## Phase error and grid cutoff of linear finite elements

**Lecturer:** State the problem first.

**Student:** Light at 193 nm runs at normal incidence through a lossless model slab standing in for a fused-silica mask substrate, with an assumed refractive index of 1.56. The scalar field obeys $u''+k^2u=0$ with $k=2\pi n/\lambda$, where $\lambda$ is the vacuum wavelength. I set $u(0)=1$ and $u'(0)=0$, so $u=\cos kx$. The mesh has linear elements of size $h=$ 5 nm, and I want the field at depth $L=$ 4000 nm.

### Wrong attempt: the conclusion is false

**Student:** On one element, linear interpolation of $u$ errs by at most
$$\frac{h^2}{8}\max|u''|\le\frac{(kh)^2}{8}.$$
The computed field $u_h$ is piecewise linear, so it is the interpolant of $u$. Hence its error is at most $(kh)^2/8=$ 0.00806 at every depth, including $L$. The mesh is good enough for any path length.

### The symptom

**Lecturer:** Test that at the nodes. Multiply the equation by each hat function $\phi_j$ and integrate by parts. With the consistent mass matrix, an interior node gives
$$\frac{-u_{j-1}+2u_j-u_{j+1}}{h}-\frac{k^2h}{6}\,(u_{j-1}+4u_j+u_{j+1})=0.$$
At $x=0$ there is half a hat, and zero slope gives
$$\frac{u_0-u_1}{h}-\frac{k^2h}{6}\,(2u_0+u_1)=0.$$
Start from $u_0=1$ and march node by node.

**Student:** Here is the march against $\cos kx$:

| Depth (nm) | Mesh value | True value | Error |
|---|---|---|---|
| 2000 | 0.717 | 0.505 | 0.213 |
| 4000 | 0.0291 | −0.491 | 0.520 |

Both errors exceed my bound more than tenfold. But the interpolation bound is a theorem!

### The faulty line

**Lecturer:** The theorem stands. The faulty line is "so it is the interpolant of $u$". The interpolant takes the true values at the nodes, so its nodal error is zero. The nodal values of $u_h$ come from the row equations, and your table shows that they differ from the true ones. Your bound measures the bending of $u$ inside one element. It says nothing about the phase with which the wave reaches that element.

### The mended derivation

**Student:** Then what phase does the mesh give?

**Lecturer:** Try $u_j=\cos(jKh)$, where $K$ is the mesh wavenumber. Since $u_{j+1}+u_{j-1}=2\cos(Kh)\,u_j$, the interior row becomes
$$2\,[1-\cos(Kh)]=\frac{(kh)^2}{3}\,[2+\cos(Kh)].$$
Solving for the cosine,
$$\cos(Kh)=\frac{1-(kh)^2/3}{1+(kh)^2/6}.$$
The row at $x=0$ gives the same value for $u_1$, so the trial solution satisfies every row.

**Student:** That looks close to $\cos(kh)$. Where is the error?

**Lecturer:** Use $1-\cos(Kh)=2\sin^2(Kh/2)$:
$$\sin\frac{Kh}{2}=\frac{kh/2}{\sqrt{1+(kh)^2/6}}.$$
Expand the right side as $y=\frac{kh}{2}\left[1-\frac{(kh)^2}{12}+\dots\right]$ and use $2\arcsin y=2y+y^3/3+\dots$:
$$Kh=kh-\frac{(kh)^3}{12}+\frac{(kh)^3}{24}+\dots,$$
$$K\simeq k\left[1-\frac{(kh)^2}{24}\right].$$
The mesh wave has too small a wavenumber.

**Student:** The deficit per element is of third order in $kh$. Surely that is harmless?

**Lecturer:** Every element contributes the same deficit with the same sign, and there are $L/h$ of them. The phase error is
$$\delta=(k-K)L\simeq\frac{k^3h^2L}{24}.$$
At fixed $h$ it is proportional to $L$. The field error follows from it:
$$\cos KL-\cos kL=2\sin\frac{(k+K)L}{2}\,\sin\frac{\delta}{2}.$$

### Size of the error

**Student:** For my slab, $kh=$ 0.254. The full dispersion relation gives $\delta=$ 0.542 rad, or 31.0 degrees, and the leading term gives 0.546 rad. I claimed a field error of at most 0.00806; the mesh error at $L$ is 0.520, which is 64 times as large.

**Lecturer:** Now choose $h$ from the phase. For a tolerance $\delta$, the leading term gives
$$h=\sqrt{\frac{24\,\delta}{k^3L}}.$$
One degree over your path requires $h=$ 0.894 nm.

**Student:** And if I coarsen instead, does the mesh still carry a wave with real $K$?

**Lecturer:** It does up to a cutoff in $kh$. A real $K$ needs $\cos(Kh)\ge-1$, which means
$$1-\frac{(kh)^2}{3}\ge-1-\frac{(kh)^2}{6},\qquad\text{so}\qquad kh\le\sqrt{12}.$$
At equality $Kh=\pi$, and the nodal values alternate in sign. For $kh>\sqrt{12}$ the interior rows have solutions $(-1)^j e^{\pm\kappa j}$ with
$$\cosh\kappa=\frac{(kh)^2/3-1}{1+(kh)^2/6}>1.$$
These grow or decay from node to node, so no wave propagates on the mesh, although $k$ is real. In your slab the cutoff lies at $h=$ 68.2 nm, or 1.81 elements per wavelength in the slab.

Compare the dispersion relation of the linear elements with the exact one, $K=k$: the plot shows $kh$ against the phase advance $Kh$ per element, and it holds for any $k$ and $h$. The two curves merge at small $Kh$. Further out the mesh needs a larger $kh$ for the same $Kh$, and its curve levels off at the cutoff $kh=\sqrt{12}$, where $Kh=\pi$.

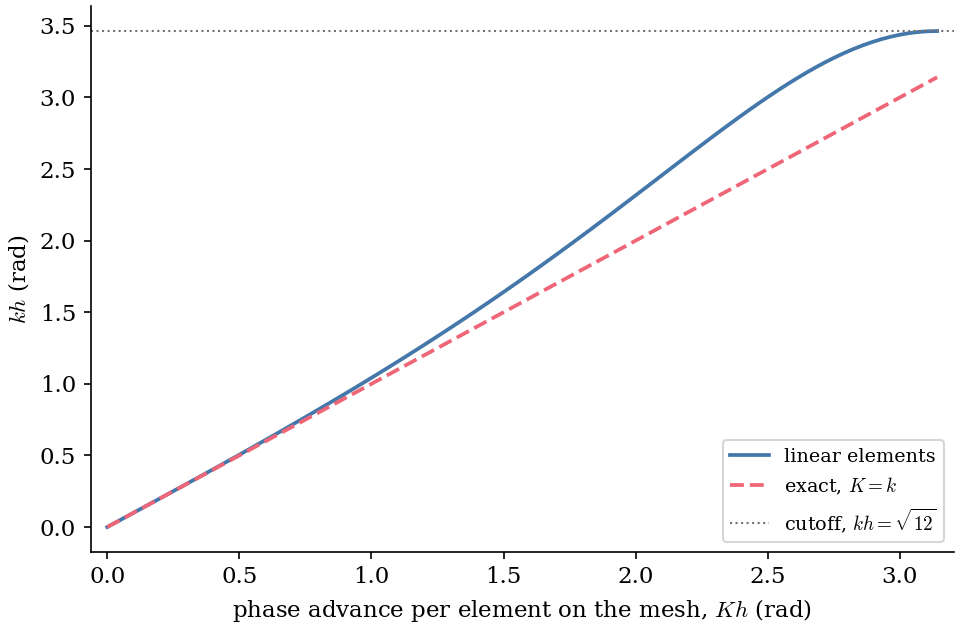

